# Core area required by a ferrite-coupled toroidal source

## Statement

A ferrite-coupled toroidal source is a transformer whose single-turn secondary is a closed plasma channel. Let $C$ be a fixed closed path of length $l$ along the channel. All amplitudes are peak values, and $\omega=2\pi f$ is the angular frequency of the drive. The premises are:

1. The tangential electric field, averaged along $C$, is $E\cos\omega t$.
2. The path threads each core once, and all the magnetic flux that it links passes through the cores, whose cross-sections add up to $A$.
3. The magnitude of the flux density in the cores does not exceed $B_{\max}$ at any point or time.

Then the total cross-section must satisfy

$$A\ \ge\ A_0\equiv\frac{El}{\omega B_{\max}}. \tag{1}$$

If the primary has $N$ turns without resistance, each linking the same flux as $C$ (ideal coupling), its voltage amplitude is

$$V_1=NEl. \tag{2}$$

The turn number does not appear in (1). At a fixed plasma loop voltage $El$, adding turns raises the primary voltage in proportion and leaves the flux limit unchanged.

A model with two current loops and one uniform core flux attains the bound (1) when the coupling is ideal. If its plasma loop, of resistance $R$, also has an inductance $L_s$ from flux outside the core, the least area and the primary voltage become

$$A_{\min}=A_0\sqrt{1+x^2},\qquad V_1=NEl\sqrt{1+x^2},\qquad x=\frac{\omega L_s}{R}. \tag{3}$$

## Proof of the general statement

Let $\Psi(t)$ be the flux linked by $C$, with its sign set by the right-hand rule. Faraday's law and premise 1 give

$$El\cos\omega t=-\frac{d\Psi}{dt}.$$

Integration over the half-period in which the field is positive gives the swing of the flux:

$$\Psi\!\left(-\frac{\pi}{2\omega}\right)-\Psi\!\left(\frac{\pi}{2\omega}\right)=\int_{-\pi/2\omega}^{\pi/2\omega}El\cos\omega t\,dt=\frac{2El}{\omega}.$$

By premises 2 and 3, $\Psi$ lies between $-B_{\max}A$ and $+B_{\max}A$. Its swing is therefore at most $2B_{\max}A$, which proves (1). The argument uses no relation between $B$ and $H$, so it covers a nonlinear core. A constant bias flux cancels from the swing and cannot lower the bound.

With ideal coupling the primary links the flux $N\Psi$. Its terminal voltage is $N\,d\Psi/dt=-NEl\cos\omega t$, whose amplitude is (2).

## The two-loop model

The model has a primary current $I_1$, a plasma current $I_p$ and a core flux $\Phi$. Both currents count as positive when they drive positive flux through the core. Its premises are:

- The core is linear and lossless, with relative permeability $\mu_r$, magnetic path length $l_m$ and uniform flux density $\Phi/A$.
- The plasma is a single loop of constant resistance $R$, so the line integral of the electric field along $C$ is $RI_p$.
- The plasma current produces a further flux $L_sI_p$ outside the core, which links $C$ and does not link the primary.
- The primary has no resistance and no flux outside the core, and the circuit has no capacitance.

In the sinusoidal steady state each quantity is written as $\mathrm{Re}(\hat X e^{i\omega t})$, with complex amplitude $\hat X$. Ampère's law around the core gives

$$\hat\Phi=\Lambda\,(N\hat I_1+\hat I_p),\qquad \Lambda=\frac{\mu_0\mu_rA}{l_m}, \tag{4}$$

where $\Lambda$ is the permeance of the core, equal to its inductance for one turn. Faraday's law for the two loops reads

$$\hat V_1=i\omega N\hat\Phi,\qquad 0=R\hat I_p+i\omega\,(\hat\Phi+L_s\hat I_p). \tag{5}$$

Substituting (4) into (5) gives two linear equations for the currents:

$$\begin{pmatrix}i\omega N^2\Lambda & i\omega N\Lambda\\ i\omega N\Lambda & R+i\omega(\Lambda+L_s)\end{pmatrix}\begin{pmatrix}\hat I_1\\ \hat I_p\end{pmatrix}=\begin{pmatrix}\hat V_1\\ 0\end{pmatrix}.$$

The determinant is $i\omega N^2\Lambda(R+i\omega L_s)$. It is nonzero for $R>0$, so each drive voltage has a unique steady state.

### Solution

Choose the phase of the drive so that the plasma field is $E\cos\omega t$. Then $\hat I_p=El/R$, and the second equation of (5) fixes the core flux without reference to the primary:

$$\hat\Phi=\frac{El}{\omega}\,(i-x). \tag{6}$$

The first equation of (5) gives the voltage, and (4) gives the ampere-turns $N\hat I_1=\hat\Phi/\Lambda-\hat I_p$:

$$\hat V_1=-NEl\,(1+ix),\qquad N\hat I_1=-\frac{El}{R}\left(1+\frac{L_s}{\Lambda}-\frac{iR}{\omega\Lambda}\right). \tag{7}$$

The amplitude of the flux density is

$$B=\frac{|\hat\Phi|}{A}=\frac{El}{\omega A}\sqrt{1+x^2}. \tag{8}$$

The condition $B\le B_{\max}$, together with the modulus of $\hat V_1$, proves (3). Neither $N$ nor $\mu_r$ appears in (8). A change of permeability changes the primary current needed to establish the flux, while the flux itself is set by the plasma.

Since $xR/(\omega\Lambda)=L_s/\Lambda$, the mean input power from (7) is

$$P=\tfrac12\,\mathrm{Re}\,(\hat V_1\hat I_1^{*})=\frac{(El)^2}{2R},$$

which equals the ohmic dissipation in the plasma. At fixed $E$, the voltage thus scales as $N$, the current as $1/N$ and the input impedance as $N^2$, while $B$ and $P$ stay constant.

## Numbers for a model nitrogen source

Take a drive frequency of 200 kHz and a loop length of 0.6 m. The nitrogen discharge is represented by an assumed peak field of 300 V/m, an assumed resistance of 3 Ω and an assumed external inductance of 300 nH. For the core assume a flux-density limit of 0.1 T, a relative permeability of 2000 and a magnetic path length of 0.3 m. The results below belong to this model.

The loop voltage is 180 V, the plasma current amplitude is 60 A and the power is 5.40 kW. The general bound (1) gives an area of 14.32 cm². The ratio $x$ is 0.126, so the model requires 14.44 cm², which is 0.79 % more.

A core with an assumed cross-section of 20 cm² meets this requirement. Its permeance is 16.8 µH, and (7) and (8) give the following amplitudes at the same plasma field.

| Turns $N$ | Primary voltage (V) | Primary current (A) | Flux density (mT) |
|---|---|---|---|
| 1 | 181.4 | 61.7 | 72.2 |
| 2 | 362.8 | 30.8 | 72.2 |
| 4 | 725.7 | 15.4 | 72.2 |
| 8 | 1451.3 | 7.71 | 72.2 |

A core of half this area would need a flux density of 144 mT for every $N$, which exceeds the limit. Operated at the limit, it supplies a field of 208 V/m, less than the assumed requirement.

If the primary voltage is held fixed instead, $B=V_1/(\omega NA)$ does fall as turns are added, but by (3) the plasma field falls in the same ratio. Going from two to four turns at 362.8 V, with $R$ unchanged, lowers the flux density to 36.1 mT and the field to 150 V/m.

## Comparison with the general statement

For $L_s=0$ the model satisfies premise 2 and has ideal coupling. Equations (3) then reduce to $A_{\min}=A_0$ and $V_1=NEl$. The bound is attained, so no larger bound follows from the three premises.

For $L_s>0$ premise 2 is not met, because the linked flux is $\hat\Psi=\hat\Phi+L_s\hat I_p$. Its amplitude is still $El/\omega$, since (6) gives $\hat\Psi=iEl/\omega$. The external flux is in quadrature with it, and the core carries

$$|\hat\Phi|^2=\left(\frac{El}{\omega}\right)^2+\left(\frac{L_sEl}{R}\right)^2.$$

Inequality (1) therefore holds strictly. The same conclusion follows if $R$ is replaced by an impedance $Z=R+iX$ with $X\ge0$. In that case $|\hat\Phi|=(El/\omega)\,|Z+i\omega L_s|/|Z|$, and

$$|Z+i\omega L_s|^2-|Z|^2=\omega L_s\,(2X+\omega L_s)>0.$$

For a given core, (1) is also a lower bound on the frequency, $\omega\ge El/(B_{\max}A)$. In the resistive model, with $E$ and $R$ held fixed, solving (8) for $\omega$ gives

$$\omega\ge\left[\left(\frac{B_{\max}A}{El}\right)^2-\left(\frac{L_s}{R}\right)^2\right]^{-1/2},$$

provided that $B_{\max}A>L_sEl/R$. For the 20 cm² core the general bound on $f$ is 143.2 kHz and the model's lowest frequency is 143.8 kHz. Both are independent of the number of primary turns.

The model's least area $A_{\min}$ follows the general bound $A_0\propto1/f$ at low frequency, leaves it around $x=1$, at 1592 kHz, and levels off toward $L_sEl/(RB_{\max})$, or 1.8 cm², so that no increase of frequency makes a smaller core sufficient. Both areas are plotted against $f$ at a fixed loop voltage of 180 V, with $R$ = 3 Ω, $L_s$ = 300 nH and $B_{\max}$ = 0.1 T. They cross the line of the 20 cm² core at the two nearly equal frequencies just found.

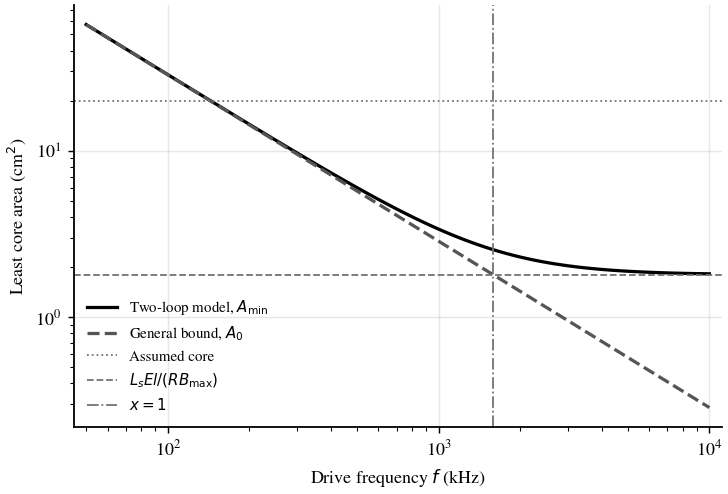

